# Classical rotational partition function of a rigid nonlinear molecule

**Statement.** A rigid nonlinear molecule rotates freely and classically at temperature $T$. Its inertia tensor about the centre of mass is $\mathbf I$, with principal moments $I_A, I_B, I_C$, and $\sigma$ proper rotations carry the molecule into itself. Then

$$q=\frac{\sqrt\pi}{\sigma}\left(\frac{8\pi^2kT}{h^2}\right)^{3/2}\sqrt{I_AI_BI_C}
=\frac{\sqrt\pi}{\sigma}\sqrt{\frac{T^3}{\Theta_A\Theta_B\Theta_C}},\qquad \Theta_i=\frac{h^2}{8\pi^2I_ik}.$$

The product $I_AI_BI_C$ equals $\det\mathbf I$ in any Cartesian axes with their origin at the centre of mass. The rotational energy and entropy per molecule are

$$U=\tfrac32kT,\qquad S=k\left(\ln q+\tfrac32\right).$$

**Conventions.** $k$ is Boltzmann's constant and $h$ Planck's constant. The energy of the molecule at rest is zero. Phase space is counted in units of $h$ per pair of coordinate and momentum. Nuclear spin factors are left out of $q$, and the factor $1/N!$ of an ideal gas of $N$ molecules is assigned to translation. Vectors are columns, and a superscript $\mathsf T$ marks a transpose.

The problems below prove the statement in steps. Each one opens with its claim.

## Problem 1. The inertia tensor and its determinant

Atoms of mass $m_i$ sit at positions $\mathbf r_i$ measured from the centre of mass, and $M=\sum_i m_i$. Show that:

(a) the kinetic energy is $\tfrac12MV^2+\tfrac12\boldsymbol\omega^{\mathsf T}\mathbf I\boldsymbol\omega$, with $\mathbf I=\sum_i m_i(r_i^2\mathbf 1-\mathbf r_i\mathbf r_i^{\mathsf T})$;

(b) $\det\mathbf I=I_AI_BI_C$ in every orientation of the axes;

(c) moving the origin away from the centre of mass raises the determinant.

**Solution.** (a) In a rigid body the velocity of atom $i$ is $\mathbf V+\boldsymbol\omega\times\mathbf r_i$, where $\mathbf V$ is the velocity of the centre of mass. The kinetic energy is therefore

$$\tfrac12MV^2+\mathbf V\cdot\Big(\boldsymbol\omega\times\sum_i m_i\mathbf r_i\Big)+\tfrac12\sum_i m_i|\boldsymbol\omega\times\mathbf r_i|^2 .$$

The middle term vanishes because $\sum_i m_i\mathbf r_i=0$. In the last term, $|\boldsymbol\omega\times\mathbf r|^2=\omega^2r^2-(\boldsymbol\omega\cdot\mathbf r)^2$, which gives the stated quadratic form. Translation and rotation thus separate.

(b) Axes turned by an orthogonal matrix $\mathbf O$ change the tensor to $\mathbf O\mathbf I\mathbf O^{\mathsf T}$. Its determinant is $(\det\mathbf O)^2\det\mathbf I=\det\mathbf I$. In the principal axes the tensor is diagonal, so this determinant is $I_AI_BI_C$.

(c) Let the new origin lie at distance $s>0$ from the centre of mass, in the direction of the vector $\mathbf s$. Since $\sum_i m_i\mathbf r_i=0$, the tensor about the new origin is

$$\mathbf I_O=\mathbf I+\mathbf K,\qquad \mathbf K=M(s^2\mathbf 1-\mathbf s\mathbf s^{\mathsf T}).$$

The eigenvalues of $\mathbf K$ are $Ms^2$, $Ms^2$ and $0$. For a nonlinear molecule $\mathbf I$ is positive definite, because $\boldsymbol\omega\times\mathbf r_i$ cannot vanish for every atom unless $\boldsymbol\omega=0$. Hence

$$\det\mathbf I_O=\det\mathbf I\;\det\!\left(\mathbf 1+\mathbf I^{-1/2}\mathbf K\mathbf I^{-1/2}\right)>\det\mathbf I ,$$

since the matrix added to $\mathbf 1$ has no negative eigenvalue and is not zero. Coordinates from another origin must first be referred to the centre of mass.

## Problem 2. Euler angles and their momenta

The orientation is reached by a turn $\phi$ about the $z$ axis, then a turn $\theta$ about the new $y$ axis, then a turn $\psi$ about the new $z$ axis. The ranges are $0\le\phi<2\pi$, $0\le\theta\le\pi$, $0\le\psi<2\pi$. Show that the conjugate momenta $\mathbf p=(p_\phi,p_\theta,p_\psi)^{\mathsf T}$ and the body-frame angular momentum $\mathbf L=\mathbf I\boldsymbol\omega$ obey

$$H=\tfrac12\mathbf L^{\mathsf T}\mathbf I^{-1}\mathbf L,\qquad d^3p=\sin\theta\,d^3L .$$

**Solution.** The angular velocity is the sum of $\dot\phi$ along the space-fixed $z$ axis, $\dot\theta$ along the intermediate $y$ axis and $\dot\psi$ along the body's third axis. In the body frame these unit vectors have the components

$$(-\sin\theta\cos\psi,\ \sin\theta\sin\psi,\ \cos\theta),\quad(\sin\psi,\ \cos\psi,\ 0),\quad(0,0,1).$$

Placed side by side as columns, they form the matrix in $\boldsymbol\omega=\mathbf A(\dot\phi,\dot\theta,\dot\psi)^{\mathsf T}$:

$$\mathbf A=\begin{pmatrix}-\sin\theta\cos\psi&\sin\psi&0\\ \sin\theta\sin\psi&\cos\psi&0\\ \cos\theta&0&1\end{pmatrix},\qquad \det\mathbf A=-\sin\theta .$$

The rotational Lagrangian is the kinetic energy $\tfrac12\boldsymbol\omega^{\mathsf T}\mathbf I\boldsymbol\omega$. Differentiation with respect to the angular rates gives

$$\mathbf p=\mathbf A^{\mathsf T}\mathbf I\boldsymbol\omega=\mathbf A^{\mathsf T}\mathbf L .$$

Solved for the angular momentum, this reads

$$L_1=p_\theta\sin\psi-w\cos\psi,\quad L_2=p_\theta\cos\psi+w\sin\psi,\quad L_3=p_\psi,\quad w=\frac{p_\phi-p_\psi\cos\theta}{\sin\theta}.$$

The Hamiltonian equals the kinetic energy because the latter is quadratic in the rates. With $\boldsymbol\omega=\mathbf I^{-1}\mathbf L$ it becomes $\tfrac12\mathbf L^{\mathsf T}\mathbf I^{-1}\mathbf L$.

At fixed angles the map from $\mathbf L$ to $\mathbf p$ is linear with Jacobian $|\det\mathbf A^{\mathsf T}|=\sin\theta$, which proves the second claim. The map is invertible for $0<\theta<\pi$. The two excluded values of $\theta$ contribute nothing to an integral over $\theta$.

## Problem 3. The integral over the momenta

Show that at fixed angles

$$\int e^{-H/kT}\,d^3p=\sin\theta\,(2\pi kT)^{3/2}\sqrt{\det\mathbf I}.$$

**Solution.** By Problem 2 the integral is

$$\sin\theta\int\exp\!\left(-\frac{\mathbf L^{\mathsf T}\mathbf I^{-1}\mathbf L}{2kT}\right)d^3L .$$

An orthogonal change of variables turns $\mathbf L$ into its components along the principal axes and leaves $d^3L$ unchanged. The exponent becomes a sum of three squares, and the integral becomes a product:

$$\prod_{i=A,B,C}\int_{-\infty}^{\infty}e^{-L_i^2/(2I_ikT)}\,dL_i=\prod_{i=A,B,C}\sqrt{2\pi I_ikT}=(2\pi kT)^{3/2}\sqrt{I_AI_BI_C}.$$

Problem 1(b) replaces the product of the moments by $\det\mathbf I$. The angles $\phi$ and $\psi$ have dropped out.

## Problem 4. The integral over the angles and the symmetry number

Show that the phase-space integral gives the $q$ of the opening statement, in both of its forms.

**Solution.** The Euler angles cover all orientations once, apart from a set of zero volume. If $\sigma$ proper rotations merely exchange identical atoms, then $\sigma$ orientations describe one and the same configuration. After the momentum integration the weight of an orientation is a constant times $\sin\theta\,d\phi\,d\theta\,d\psi$. This is the invariant volume element of the rotation group, so the $\sigma$ equivalent regions have equal volumes. Each configuration is therefore counted $\sigma$ times, and

$$q=\frac1{\sigma h^3}\int_0^{2\pi}\!d\phi\int_0^{\pi}\!d\theta\int_0^{2\pi}\!d\psi\int e^{-H/kT}\,d^3p .$$

The angular volume is

$$\int_0^{2\pi}d\phi\int_0^\pi\sin\theta\,d\theta\int_0^{2\pi}d\psi=2\pi\cdot2\cdot2\pi=8\pi^2 .$$

With Problem 3,

$$q=\frac{8\pi^2}{\sigma h^3}(2\pi kT)^{3/2}\sqrt{\det\mathbf I}.$$

To reach the first form, write $2\pi kT=(8\pi^2kT)/(4\pi)$. Then $(2\pi kT)^{3/2}=(8\pi^2kT)^{3/2}/(8\pi^{3/2})$, and the prefactor $8\pi^2/(8\pi^{3/2})$ is $\sqrt\pi$.

For the second form, the definition of $\Theta_i$ gives $8\pi^2I_ikT/h^2=T/\Theta_i$. The product of the three square roots is $\sqrt{T^3/(\Theta_A\Theta_B\Theta_C)}$.

## Problem 5. The factor $h^3$ checked on quantum levels

A spherical top has $I_A=I_B=I_C=I$ and $\sigma=1$. Its quantum levels are $E_J=J(J+1)\hbar^2/2I$ with degeneracy $(2J+1)^2$, for $J=0,1,2,\dots$ Show that its partition function approaches the classical $q$ as $t=\Theta/T\to0$.

**Solution.** Since $\hbar^2/2I=k\Theta$, the quantum sum is

$$Z(t)=\sum_{J=0}^\infty(2J+1)^2e^{-tJ(J+1)} .$$

Put $n=2J+1$, so that $J(J+1)=(n^2-1)/4$:

$$Z(t)=e^{t/4}\sum_{n=1,3,5,\dots}n^2e^{-tn^2/4}.$$

Let $x=n\sqrt t$. Neighbouring terms are separated by $\Delta x=2\sqrt t$, and the sum takes the form

$$Z(t)=\frac{e^{t/4}}{2t^{3/2}}\sum_x x^2e^{-x^2/4}\,\Delta x .$$

As $t\to0$ the spacing vanishes and the sum tends to

$$\int_0^\infty x^2e^{-x^2/4}\,dx=2\sqrt\pi .$$

Therefore $t^{3/2}Z(t)\to\sqrt\pi$. This is the classical value $q=\sqrt\pi\,(T/\Theta)^{3/2}$, so one state per volume $h^3$ is the correct count for this top. Direct summation shows the approach:

| $t=\Theta/T$ | $Z(t)/(\sqrt\pi\,t^{-3/2})$ |
|---|---|
| 0.1 | 1.02532 |
| 0.01 | 1.00250 |
| 0.001 | 1.00025 |

## Problem 6. Energy and entropy

Show that $U=\tfrac32kT$ and $S=k(\ln q+\tfrac32)$. Show also that, for $\sigma=1$, the classical formula cannot represent a set of discrete quantum levels once $q<e^{-3/2}$.

**Solution.** The moments and $\sigma$ do not depend on temperature, so $q=CT^{3/2}$ with a constant $C$. The canonical relations give

$$U=kT^2\frac{d\ln q}{dT}=kT^2\cdot\frac{3}{2T}=\frac32kT .$$

The free energy is $F=-kT\ln q$, and

$$S=-\frac{dF}{dT}=k\ln q+kT\frac{d\ln q}{dT}=k\left(\ln q+\frac32\right).$$

The rotational heat capacity is $dU/dT=\tfrac32k$. Neither $U$ nor the heat capacity contains the moments or $\sigma$. The entropy contains both: the symmetry number lowers it by $k\ln\sigma$.

If $q<e^{-3/2}$, the formula makes $S$ negative. The entropy of a canonical distribution over discrete states is $-k\sum_jP_j\ln P_j$, and no term of it is negative because $0<P_j\le1$. The classical premise has then failed.

$t=\Theta/T$ is varied for the spherical top of Problem 5, with $\sigma=1$, to compare its quantum sum $Z(t)$ with the classical $q=\sqrt\pi\,t^{-3/2}$. The two curves nearly coincide at the small-$t$ end. Towards large $t$ the quantum sum levels off at 1, while the classical $q$ keeps falling and passes below $e^{-3/2}$ at $t=$ 3.98.

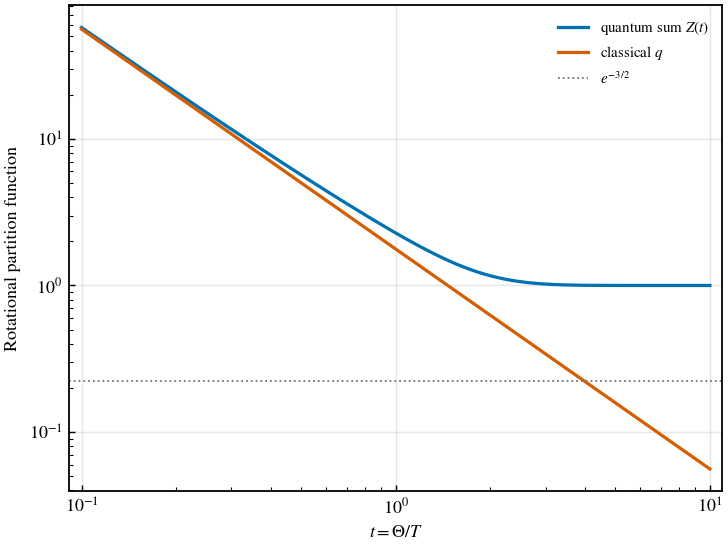

## Problem 7. Ethylene at 600 K

Ethylene, $\mathrm{C_2H_4}$, is treated as an ideal process gas at 600 K. The model molecule is rigid and planar, with an assumed C–C distance $d=$ 1.3 Å, an assumed C–H distance $r=$ 1.1 Å and assumed bond angles of $2\pi/3$. The two hydrogen atoms on each carbon lie on opposite sides of the C–C line. The masses are 12.0 amu for C and 1.008 amu for H.

(a) Find the moments, $\sigma$, $q$, $U$ and $S$.

(b) Recover $\det\mathbf I$ from coordinates whose origin is a carbon atom and whose axes are tilted.

**Results for the model.** $q=$ 1840, $U=$ 7.48 kJ/mol and $S=$ 75.0 J/(mol K), all for rotation alone.

**Solution.** (a) Put the $x$ axis along the C–C line, the $y$ axis in the molecular plane and the origin at the midpoint, which is the centre of mass by symmetry. The carbons lie at $x=\pm d/2$. The hydrogens lie at $x=\pm a$, $y=\pm b$, with $a=d/2+r/2$ and $b=\sqrt3\,r/2$. The products of inertia cancel in pairs, and the moments about $x$, $y$, $z$ are

$$I_A=4m_Hb^2,\qquad I_B=\tfrac12m_Cd^2+4m_Ha^2,\qquad I_C=I_A+I_B .$$

| Axis | $I$ / (amu Å²) | $\Theta$ / K |
|---|---|---|
| $x$ (A) | 3.659 | 6.629 |
| $y$ (B) | 15.95 | 1.521 |
| $z$ (C) | 19.61 | 1.237 |

The three moments differ, so a rotation that carries the molecule into itself must map each principal axis onto itself, possibly reversed. The proper rotations of this kind are the identity and the half-turns about $x$, $y$ and $z$. All four carry the frame into itself, hence $\sigma=4$.

The largest ratio of a rotational temperature to $T$ is $\Theta_A/T=$ 0.0110. The partition function is

$$q=\frac{\sqrt\pi}{4}\sqrt{\frac{T^3}{\Theta_A\Theta_B\Theta_C}},$$

which gives 1840. Per mole, with $N_A$ Avogadro's constant, $U=\tfrac32N_AkT$ is 7.48 kJ/mol, and $S=N_Ak(\ln q+\tfrac32)$ is 75.0 J/(mol K). The symmetry number has lowered this entropy by $N_Ak\ln4$, or 11.5 J/(mol K).

(b) Take the left carbon as origin and let $x'$ run from it along the C–C line. Tilted coordinates in the molecular plane are

$$u=x'\cos\alpha-y\sin\alpha,\qquad v=x'\sin\alpha+y\cos\alpha,\qquad\alpha=\pi/5 .$$

| Atom | $u$ / Å | $v$ / Å |
|---|---|---|
| C, left | 0 | 0 |
| C, right | 1.052 | 0.764 |
| H, right, $y=+b$ | 0.937 | 1.858 |
| H, right, $y=-b$ | 2.057 | 0.317 |
| H, left, $y=+b$ | -1.005 | 0.447 |
| H, left, $y=-b$ | 0.115 | -1.094 |

With $M=\sum_i m_i$, the centre of mass is at $\bar u=\sum_i m_iu_i/M=$ 0.5259 Å and $\bar v=\sum_i m_iv_i/M=$ 0.3821 Å. Referred to that point, the tensor elements are

$$I_{uu}=\sum_i m_iv_i^2-M\bar v^2,\quad I_{vv}=\sum_i m_iu_i^2-M\bar u^2,\quad I_{uv}=-\sum_i m_iu_iv_i+M\bar u\bar v .$$

Their values are 7.904, 11.70 and −5.843 amu Å². The plane contains all atoms, so $I_{zz}=I_{uu}+I_{vv}$ and the other two products of inertia vanish. The determinant is

$$\det\mathbf I=(I_{uu}+I_{vv})(I_{uu}I_{vv}-I_{uv}^2),$$

which equals 1143.9 amu³ Å⁶. The product $I_AI_BI_C$ from part (a) is 1143.9 amu³ Å⁶, as Problem 1(b) requires.

If the terms in $\bar u$ and $\bar v$ were omitted, the tensor would refer to the carbon atom. The moments about $y$ and $z$ would each grow by $Md^2/4$, and $q$ would be too large by the factor

$$\sqrt{\left(1+\frac{Md^2}{4I_B}\right)\left(1+\frac{Md^2}{4I_C}\right)},$$

which is 1.67 for this model.